# Oral examination: the hopping of an unknown sample

A layered metal lies in a magnetic field $B$ parallel to its layers. A simple formula for the resistivity across the layers, $\rho_{zz}=\rho_0\sqrt{1+(\omega_c\tau k_Fc)^2}$, assumes that an electron keeps its azimuth on the cylindrical Fermi surface between collisions. Here $\rho_0$ is the zero-field value, $\omega_c$ the cyclotron frequency, $\tau$ the time between collisions, $k_F$ the cylinder's radius and $c$ the layer spacing. The figure divides a classical transport calculation for weakly coupled layers by this formula. The three model samples differ only in the hopping energy $t_\perp$ between layers.

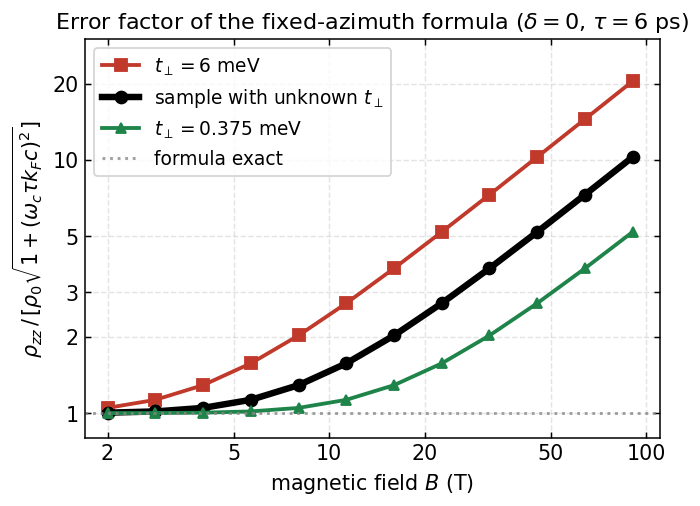

**Examiner:** Find the black sample's hopping. How will you compare the curves?

**Student:** Sideways. The vertical gaps close towards the left, but the horizontal distance between black and red stays the same all the way up. On this logarithmic axis, that means one fixed factor in field.

**Examiner:** Use the gridline at 2.

**Student:** Black crosses it at twice red's field. So it has half the hopping, 3 meV.

**Examiner:** You have assumed that field and hopping trade one for one. Test that on the two curves whose hoppings you know.

**Student:** From red to green the hopping falls by $6/0.375=16$. Green should then cross the gridline at sixteen times red's field, which is beyond the right edge. But it crosses well inside the plot.

**Examiner:** Read the crossing. What is the rule?

**Student:** The field rises only by the square root of sixteen. So what counts is $B\sqrt{t_\perp}$. Twice the field means a quarter of the hopping: $6/4=1.5$ meV.

**Examiner:** Can green confirm it?

**Student:** Black needs half of green's field, so it has four times green's hopping: $4\times0.375=1.5$ meV again.

**Examiner:** Why a square root?

**Student:** Let $\phi$ be the azimuth measured from the field direction. For small $\phi$, the field changes $k_z$, the wavevector component across the layers, at a rate proportional to $B\phi$. The velocity across the layers, proportional to $t_\perp$, then changes $\phi$ at a rate proportional to $Bt_\perp$. Together they make a pendulum, and its squared frequency contains the product of the two factors:

$$\Omega^2\propto B\cdot Bt_\perp,\qquad \Omega\propto B\sqrt{t_\perp}.$$

The formula holds while $\Omega\tau$ is small, because a collision comes before the azimuth has changed much.

**Examiner:** Suppose I want the formula to stay equally good up to twice the field. Is halving the hopping enough?

**Student:** No, that gains only a factor $\sqrt2\approx1.4$ in field. You must quarter it, which is exactly the step from black to green.